# Gaussian variational binding of a Pekar polaron in a polar gate oxide

An electron added to the conduction band of a polar oxide displaces the ions, and the displaced ions form a well that binds the electron. With the oxide treated as a continuum and the ionic displacement as a static field, this bound object is the Pekar polaron. A Gaussian trial state gives it the energy

$$E_G=-\frac{1}{6\pi}\,\frac{m^*}{m_e}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right)^2E_h , \tag{1}$$

measured from the conduction-band edge, and $E_G$ is an upper bound on the ground-state energy $E_P$ of the model. The comments below supply the steps that lead to both statements.

### 1. What is assumed

Units are SI. The electron has charge $-e$ and free mass $m_e$. The symbol $\varepsilon_0$ denotes the vacuum permittivity, so the static relative permittivity is written $\varepsilon_s$; the high-frequency one is $\varepsilon_\infty$. The Bohr radius is $a_0=4\pi\varepsilon_0\hbar^2/(m_ee^2)$ and the Hartree energy is $E_h=\hbar^2/(m_ea_0^2)$. The premises are these:

1. There is one electron, in an isotropic parabolic band of mass $m^*$.
2. The oxide is an infinite, homogeneous, isotropic continuum without defects or applied field. It couples to the electron through electrostatics.
3. The valence electrons polarize instantly and screen every charge, that of the displaced ions included, by the factor $\varepsilon_\infty$.
4. The ionic displacement carries a polarization $\mathbf P(\mathbf r)$. Its short-range restoring energy per volume is $P^2/(2\varepsilon_0\chi)$, with a constant $\chi>0$.
5. The field $\mathbf P$ is classical and static, and the ions have no kinetic energy. This is the adiabatic premise.
6. The zero of energy is the electron at rest at the band edge with $\mathbf P=0$. The effect of the valence polarization on a lone electron is contained in that edge and in $m^*$.

These premises are the range of validity of what follows. Comment 10 replaces the fifth.

### 2. Why the permittivities enter as a difference of reciprocals

Split $\mathbf P=\mathbf P_L+\mathbf P_T$ into a curl-free and a divergence-free part. The volume integral of $\mathbf P_L\cdot\mathbf P_T$ vanishes, and the bound charge $-\nabla\cdot\mathbf P$ comes from $\mathbf P_L$. Put the electron at a point $\mathbf r_e$ and let $\mathbf D$ be the curl-free field with $\nabla\cdot\mathbf D=-e\,\delta(\mathbf r-\mathbf r_e)$. By Gauss's law and premise 3, the electric field $\mathbf F$ obeys $\varepsilon_0\varepsilon_\infty\mathbf F=\mathbf D-\mathbf P_L$. The field energy plus the restoring energy is

$$U=\int\left[\frac{(\mathbf D-\mathbf P_L)^2}{2\varepsilon_0\varepsilon_\infty}+\frac{P_L^2+P_T^2}{2\varepsilon_0\chi}\right]d^3r . \tag{2}$$

The transverse part costs energy and does not couple to the electron, so the minimum has $\mathbf P_T=0$. To identify $\chi$, hold the charge fixed and make $U$ stationary in $\mathbf P_L$. This gives $\mathbf P_L=\varepsilon_0\chi\mathbf F$, hence $\mathbf D=\varepsilon_0(\varepsilon_\infty+\chi)\mathbf F$. The static permittivity is therefore $\varepsilon_s=\varepsilon_\infty+\chi$, which exceeds $\varepsilon_\infty$.

Now expand the square in (2). The term $\int D^2d^3r/(2\varepsilon_0\varepsilon_\infty)$ depends on neither $\mathbf r_e$ nor $\mathbf P$. With any short-distance cutoff it is a constant, and premise 6 puts it into the band edge. The coefficient of $P_L^2/(2\varepsilon_0)$ is $1/\varepsilon_\infty+1/\chi=\varepsilon_s/(\varepsilon_\infty\chi)$. In terms of the screened polarization $\mathbf p=\mathbf P_L/\varepsilon_\infty$, what remains of (2) is

$$U'=-\frac1{\varepsilon_0}\int\mathbf D\cdot\mathbf p\,d^3r+\frac{\bar\varepsilon}{2\varepsilon_0}\int p^2\,d^3r , \tag{3}$$

where $\bar\varepsilon=\varepsilon_\infty\varepsilon_s/\chi$, that is,

$$\frac1{\bar\varepsilon}=\frac{\varepsilon_s-\varepsilon_\infty}{\varepsilon_\infty\varepsilon_s}=\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}. \tag{4}$$

The difference of reciprocals is thus the compliance of the screened longitudinal polarization $\mathbf p$, whose stiffness $\bar\varepsilon$ has a short-range part and an electrostatic part.

### 3. The Pekar functional and its factor one half

Give the electron a normalized wave function $\psi$, with density $n=|\psi|^2$ and kinetic energy

$$T=\frac{\hbar^2}{2m^*}\int|\nabla\psi|^2\,d^3r .$$

By premise 5 the field $\mathbf p$ does not depend on the instantaneous position $\mathbf r_e$. Since (3) is linear in $\mathbf D$, averaging over $\mathbf r_e$ replaces $\mathbf D$ by the curl-free field $\mathbf D_\psi$ with $\nabla\cdot\mathbf D_\psi=-en$. The total energy is

$$\mathcal E[\psi,\mathbf p]=T-\frac1{\varepsilon_0}\int\mathbf D_\psi\cdot\mathbf p\,d^3r+\frac{\bar\varepsilon}{2\varepsilon_0}\int p^2\,d^3r . \tag{5}$$

Call the second term, with its sign, the interaction energy $U_{\rm int}$, and the third the lattice energy $U_{\rm lat}$. Completing the square gives

$$\mathcal E[\psi,\mathbf p]=T+\frac{\bar\varepsilon}{2\varepsilon_0}\int\left(\mathbf p-\frac{\mathbf D_\psi}{\bar\varepsilon}\right)^2d^3r-\frac1{2\varepsilon_0\bar\varepsilon}\int D_\psi^2\,d^3r .$$

The middle term is non-negative, so for given $\psi$ the best polarization is $\mathbf p=\mathbf D_\psi/\bar\varepsilon$. To evaluate the last term, write $\mathbf D_\psi=-\varepsilon_0\nabla\phi$ with

$$\phi(\mathbf r)=-\frac{e}{4\pi\varepsilon_0}\int\frac{n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r' ,$$

and integrate by parts. The surface term vanishes because $\phi$ falls as $1/r$ and $D_\psi$ as $1/r^2$. This leaves

$$\int D_\psi^2\,d^3r=\varepsilon_0\int\phi\,\nabla\cdot\mathbf D_\psi\,d^3r=\frac{e^2}{4\pi}J,\qquad J=\iint\frac{n(\mathbf r)\,n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r' .$$

At the best polarization, therefore,

$$U_{\rm int}=-\frac{e^2J}{4\pi\varepsilon_0\bar\varepsilon},\qquad U_{\rm lat}=-\tfrac12U_{\rm int}, \tag{6}$$

and (5) becomes the Pekar functional

$$\mathcal E[\psi]=T-\frac12\,\frac{e^2}{4\pi\varepsilon_0\bar\varepsilon}\,J . \tag{7}$$

The factor one half records that half of the interaction energy is spent on deforming the lattice. The double integral arises from eliminating $\mathbf p$: one factor $n$ creates the polarization and the other feels it. No direct repulsion of the electron by its own cloud appears, because the $D^2$ term of (2) was a constant before the average was taken.

### 4. The scaling precedes any trial state

Define a length $a_*$ and an energy $E_*$ by equating the kinetic and Coulomb scales, $E_*=\hbar^2/(m^*a_*^2)=e^2/(4\pi\varepsilon_0\bar\varepsilon a_*)$. Solving for them gives

$$a_*=\bar\varepsilon\,\frac{m_e}{m^*}\,a_0,\qquad E_*=\frac{m^*}{m_e}\,\frac{E_h}{\bar\varepsilon^{\,2}} . \tag{8}$$

Substitute $\mathbf r=a_*\boldsymbol\xi$ and $\psi=a_*^{-3/2}f(\boldsymbol\xi)$, which keeps $f$ normalized. Then

$$\frac{\mathcal E}{E_*}=\frac12\int|\nabla f|^2\,d^3\xi-\frac12\iint\frac{|f(\boldsymbol\xi)|^2|f(\boldsymbol\xi')|^2}{|\boldsymbol\xi-\boldsymbol\xi'|}\,d^3\xi\,d^3\xi' . \tag{9}$$

The right side contains no parameter of the oxide. Its lowest value is a pure number, so $E_P$ is proportional to $m^*/\bar\varepsilon^{\,2}$. The dependence on mass and permittivities in (1) is thus a property of the model, and the task of the trial state is to supply a numerical coefficient.

### 5. Why the upper bound holds for a nonlinear functional

The functional (7) is quartic in $\psi$, so it is not the expectation value of one fixed Hamiltonian. The bound follows from (5). For each fixed $\mathbf p$, the Rayleigh–Ritz principle identifies the infimum of (5) over $\psi$ with the lowest electronic energy plus the lattice energy. The adiabatic ground-state energy is the infimum of that quantity over $\mathbf p$. Two infima may be taken in either order, so

$$E_P=\inf_{\mathbf p}\inf_\psi\mathcal E[\psi,\mathbf p]=\inf_\psi\mathcal E[\psi]\le\mathcal E[\psi_{\rm trial}] \tag{10}$$

for every normalized trial state of finite kinetic energy.

The infimum is finite. Since $|f(\boldsymbol\xi')|^2$ integrates to one, (9) can be rewritten as

$$\frac{\mathcal E}{E_*}=\int d^3\xi'\,|f(\boldsymbol\xi')|^2\int\left[\frac12|\nabla f(\boldsymbol\xi)|^2-\frac{|f(\boldsymbol\xi)|^2}{2|\boldsymbol\xi-\boldsymbol\xi'|}\right]d^3\xi .$$

The inner integral is the energy, in atomic units, of the state $f$ in a hydrogen-like atom with nuclear charge $Z=1/2$ at $\boldsymbol\xi'$. It cannot lie below the ground-state energy $-Z^2/2=-1/8$ of that atom. Its average over $\boldsymbol\xi'$ obeys the same inequality, and so

$$E_P\ge-\tfrac18E_* . \tag{11}$$

### 6. The two Gaussian integrals

Take the trial state of width $b$,

$$\psi_b(\mathbf r)=(\pi b^2)^{-3/4}e^{-r^2/(2b^2)},\qquad n(\mathbf r)=(\pi b^2)^{-3/2}e^{-r^2/b^2}. \tag{12}$$

The centre may be put at the origin because (7) is unchanged by a translation. The Gaussian moments

$$\int_0^\infty r^2e^{-r^2/b^2}dr=\frac{\sqrt\pi}{4}b^3,\qquad\int_0^\infty r^4e^{-r^2/b^2}dr=\frac{3\sqrt\pi}{8}b^5$$

show that $\psi_b$ is normalized and that $\langle r^2\rangle=3b^2/2$. Since $\nabla\psi_b=-\mathbf r\,\psi_b/b^2$,

$$T=\frac{\hbar^2}{2m^*}\,\frac{\langle r^2\rangle}{b^4}=\frac{3\hbar^2}{4m^*b^2}. \tag{13}$$

For $J$, change to $\mathbf R=(\mathbf r+\mathbf r')/2$ and $\mathbf s=\mathbf r-\mathbf r'$. The Jacobian has modulus one, and $r^2+r'^2=2R^2+s^2/2$. The product of the densities then factorizes:

$$n(\mathbf r)\,n(\mathbf r')=(\pi b^2)^{-3}\,e^{-2R^2/b^2}\,e^{-s^2/(2b^2)} .$$

The integral over $\mathbf R$ gives $(\pi b^2/2)^{3/2}$. What is left is the normalized distribution of the separation, $(2\pi b^2)^{-3/2}e^{-s^2/(2b^2)}$, and $J$ is the mean of $1/s$ in it:

$$J=\frac{4\pi}{(2\pi b^2)^{3/2}}\int_0^\infty s\,e^{-s^2/(2b^2)}\,ds=\frac{4\pi b^2}{(2\pi b^2)^{3/2}}=\sqrt{\frac2\pi}\;\frac1b . \tag{14}$$

### 7. Minimizing over the width

Insert (13) and (14) into (7) and set $x=b/a_*$:

$$\frac{\mathcal E(x)}{E_*}=\frac{3}{4x^2}-\frac{1}{\sqrt{2\pi}\,x}. \tag{15}$$

This is a quadratic in $1/x$. With $x_0=3\sqrt{\pi/2}$ one has $3/(2x_0)=1/\sqrt{2\pi}$ and $3/(4x_0^2)=1/(6\pi)$, so

$$\frac{\mathcal E(x)}{E_*}=\frac34\left(\frac1x-\frac1{x_0}\right)^2-\frac1{6\pi}.$$

The global minimum over all widths lies at $x=x_0$. Restoring the units with (8) and (4) gives

$$b_0=3\sqrt{\frac\pi2}\;\bar\varepsilon\,\frac{m_e}{m^*}\,a_0,\qquad \boxed{E_G=-\frac{E_*}{6\pi}=-\frac1{6\pi}\,\frac{m^*}{m_e}\left(\frac1{\varepsilon_\infty}-\frac1{\varepsilon_s}\right)^2E_h} \tag{16}$$

This is (1), and (10) gives $E_P\le E_G$. An upper bound on a negative energy is a lower bound on the binding: the binding energy $-E_P$ is at least $|E_G|$.

Two consequences follow. First, the model has no threshold for binding. Expression (15) is negative for every $x>x_0/2$, and it falls monotonically as the state contracts from infinite width to $x_0$. Any $\varepsilon_s>\varepsilon_\infty$ therefore binds the electron, with no barrier along this path.

Second, the binding saturates as the static permittivity grows. At fixed $m^*$ and $\varepsilon_\infty$,

$$|E_G|=E_{\rm sat}\left(1-\frac{\varepsilon_\infty}{\varepsilon_s}\right)^2,\qquad E_{\rm sat}=\frac{m^*}{m_e}\,\frac{E_h}{6\pi\varepsilon_\infty^2}. \tag{17}$$

The logarithmic derivatives of $|E_G|$ are $2\bar\varepsilon/\varepsilon_s$ with respect to $\varepsilon_s$ and $-2\bar\varepsilon/\varepsilon_\infty$ with respect to $\varepsilon_\infty$. A small relative change of the high-frequency permittivity thus has $\varepsilon_s/\varepsilon_\infty$ times the effect of the same relative change of the static one, and the opposite sign.

### 8. Which energy is the binding energy

At $b=b_0$, equation (13) gives $T=E_*/(6\pi)$. Equations (6) and (14) give $U_{\rm int}=-E_*\sqrt{2/\pi}/x_0=-2E_*/(3\pi)$. Hence

$$T=|E_G|,\qquad U_{\rm lat}=2|E_G|,\qquad T+U_{\rm int}=-3|E_G|,\qquad U_{\rm int}=-4|E_G| . \tag{18}$$

Suppose the electron is carried from the trial state to a distant band-edge state while the ions are held fixed. The final energy is $U_{\rm lat}$, so the cost is $U_{\rm lat}-E_G=3|E_G|$. The abandoned polarization then releases $2|E_G|$ on relaxing, and the net cost is $|E_G|$. Equation (1) gives this net energy, with the lattice relaxed at both ends.

The depth of the well is a third quantity. The first term of (3), with $\mathbf p=\mathbf D_\psi/\bar\varepsilon$ and the integration by parts of comment 3, is the potential energy $V(\mathbf r)=e\phi(\mathbf r)/\bar\varepsilon$ of an electron at $\mathbf r$. For the density (12), the shell theorem gives

$$\int\frac{n(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r'=\frac{4\pi}{r}\int_0^rn(s)\,s^2\,ds+4\pi\int_r^\infty n(s)\,s\,ds=\frac{\operatorname{erf}(r/b)}{r},$$

because the outer shells contribute $2e^{-r^2/b^2}/(\sqrt\pi\,b)$ and the inner shells contribute $\operatorname{erf}(r/b)/r$ minus that same amount. Therefore

$$V(r)=-\frac{e^2}{4\pi\varepsilon_0\bar\varepsilon}\,\frac{\operatorname{erf}(r/b_0)}{r},\qquad V(0)=-\frac{2E_*}{\sqrt\pi\,x_0}=-4\sqrt2\,|E_G| . \tag{19}$$

The well is finite at its centre and has an attractive Coulomb tail.

### 9. The Gaussian bound is strict

One trial state with a lower energy proves that $E_P<E_G$. Take $f\propto(1+u)e^{-u}$, where $u=\xi/y$ and $y$ is a variational width. Its derivative with respect to $u$ is $-ue^{-u}$. The formula $\int_0^\infty u^ke^{-\lambda u}du=k!/\lambda^{k+1}$ gives

$$\int_0^\infty u^2(1+u)^2e^{-2u}du=\frac74,\qquad\int_0^\infty u^4e^{-2u}du=\frac34 .$$

The kinetic term of (9) is half the ratio of the second integral to the first, divided by $y^2$, which is $3/(14y^2)$. The normalized radial probability is $w(u)=\frac47u^2(1+u)^2e^{-2u}$.

By the shell theorem, the angular average of $1/|\boldsymbol\xi-\boldsymbol\xi'|$ is the reciprocal of the larger radius. The two orderings of the radii contribute equally, so the double integral in (9) equals $j/y$, with

$$j=2\int_0^\infty w(u)\left[\int_u^\infty\frac{w(v)}{v}\,dv\right]du,\qquad\int_u^\infty\frac{w(v)}{v}\,dv=\frac{e^{-2u}}{14}\left(4u^3+14u^2+18u+9\right).$$

The remaining integrand is a polynomial times $e^{-4u}$, and integrating it gives $j$ = 0.42833. The energy in units of $E_*$ is $3/(14y^2)-j/(2y)$. It is least at $y=6/(7j)$, where it equals $-7j^2/24$.

The coefficient $7j^2/24$ is 0.05351, against 0.05305 for $1/(6\pi)$, so this state binds more strongly than the Gaussian by 0.87 percent. Together with (11),

$$-\frac18E_*\le E_P\le-\frac{7j^2}{24}E_*<E_G . \tag{20}$$

### 10. What changes when the ions move

Equation (1) contains no vibrational frequency, because premise 5 dropped the kinetic energy of the ions. Restore that energy by adding to (3) the term $\bar\varepsilon\int\dot p^{\,2}\,d^3r/(2\varepsilon_0\omega^2)$. Every longitudinal mode is then a harmonic oscillator of frequency $\omega$. Quantize these oscillators, and include their uncoupled zero-point energy in the zero of energy.

As a trial state for electron and lattice together, take $\psi_{b_0}$ times the ground state of every oscillator, each shifted to the value that its coordinate has in $\mathbf p=\mathbf D_\psi/\bar\varepsilon$. An oscillator of mass $M$ whose ground state is shifted by $\bar q$ has mean coordinate $\bar q$ and mean energy $\hbar\omega/2+M\omega^2\bar q^{\,2}/2$. The first term belongs to the zero of energy, and the second terms add up to $U_{\rm lat}$. The coupling is linear in the coordinates, so its mean is $U_{\rm int}$. The expectation value is again (5), and by the Rayleigh–Ritz principle $E_G$ is an upper bound on the ground-state energy of the quantized model as well, for every $\omega$.

Define the Fröhlich coupling constant

$$\alpha_F=\frac{e^2}{4\pi\varepsilon_0\bar\varepsilon\,\hbar}\sqrt{\frac{m^*}{2\hbar\omega}} .$$

Squaring and comparing with (8) gives $\alpha_F^2\hbar\omega=E_*/2$. The Gaussian (12) is the ground state of a harmonic well of frequency $\Omega=\hbar/(m^*b^2)$, which defines a frequency for the electronic motion. At $b=b_0$ one has $\hbar\Omega=E_*/x_0^2=2E_*/(9\pi)$. Hence

$$E_G=-\frac{\alpha_F^2}{3\pi}\,\hbar\omega,\qquad\frac\Omega\omega=\frac{4\alpha_F^2}{9\pi}. \tag{21}$$

The frequency cancels in the first expression. Premise 5 corresponds to infinite ionic inertia, $\omega\to0$ at fixed permittivities. By (21) this is both the limit of strong coupling, $\alpha_F\to\infty$, and the limit of fast electronic motion, $\Omega/\omega\to\infty$.

### 11. A conduction electron in a model gate oxide

Consider a model of a high-permittivity gate oxide of the ZrO₂ kind, with the assumed parameters $m^*/m_e$ = 2, $\varepsilon_\infty$ = 4 and $\varepsilon_s$ = 20. The results belong to this model and are not values for ZrO₂ itself.

| Quantity | Equation | Value |
|---|---|---|
| Effective permittivity $\bar\varepsilon$ | (4) | 5 |
| Length scale $a_*$ | (8) | 0.132 nm |
| Energy scale $E_*$ | (8) | 2.18 eV |
| Optimal width $b_0$ | (16) | 0.497 nm |
| Root-mean-square radius $\sqrt{3/2}\,b_0$ | (12), (16) | 0.609 nm |
| Kinetic energy $T$ | (18) | 115.5 meV |
| Lattice energy $U_{\rm lat}$ | (18) | 231.0 meV |
| Interaction energy $U_{\rm int}$ | (18) | -462.0 meV |
| **Gaussian energy $E_G$** | (16) | **-115.5 meV** |
| Removal energy with fixed ions | (18) | 346.5 meV |
| Bottom of the well $V(0)$ | (19) | -653.3 meV |

By (17), raising $\varepsilon_s$ without limit would bring $|E_G|$ to 180.5 meV, and the model oxide already has 64 percent of that value. With an assumed phonon energy $\hbar\omega$ of 50 meV, the coupling constant is $\alpha_F$ = 4.67 and the frequency ratio is $\Omega/\omega$ = 3.08.

With static ions, (20) places the binding energy of the model between 116.5 meV and 272.1 meV. With static or quantized ions, the Gaussian state shows that the ground state lies at least 115.5 meV below the conduction-band edge.

Equation (17) shows how this guaranteed binding depends on the two permittivities, and the figure plots $|E_G|$ against $\varepsilon_s$ at fixed $m^*/m_e$ = 2 for $\varepsilon_\infty$ = 3, 4 and 5. The middle curve passes through the model oxide, with 115.5 meV at $\varepsilon_s$ = 20, and approaches $E_{\rm sat}$ = 180.5 meV from below. Each curve levels off at a height proportional to $1/\varepsilon_\infty^2$, so at large $\varepsilon_s$ it is the high-frequency permittivity that sets the binding.

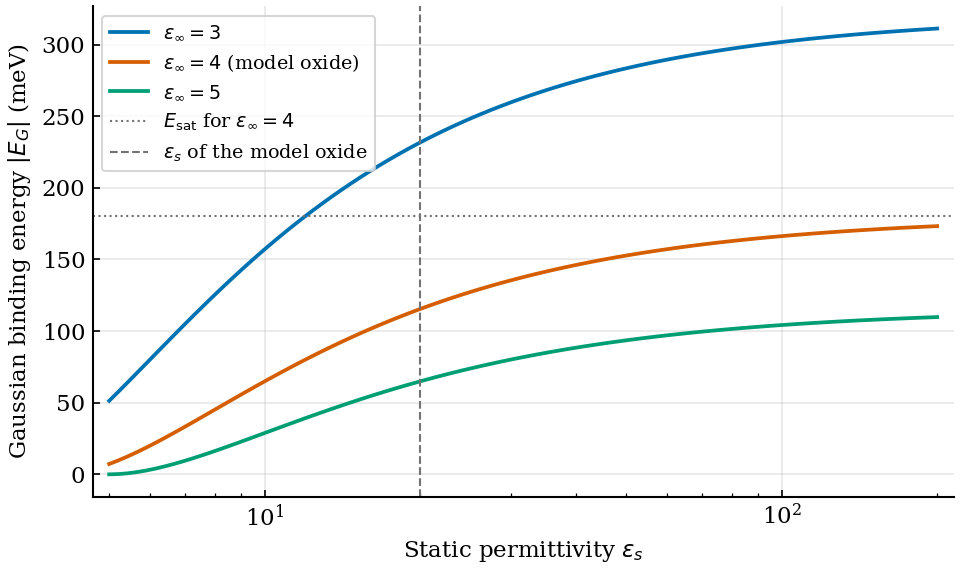

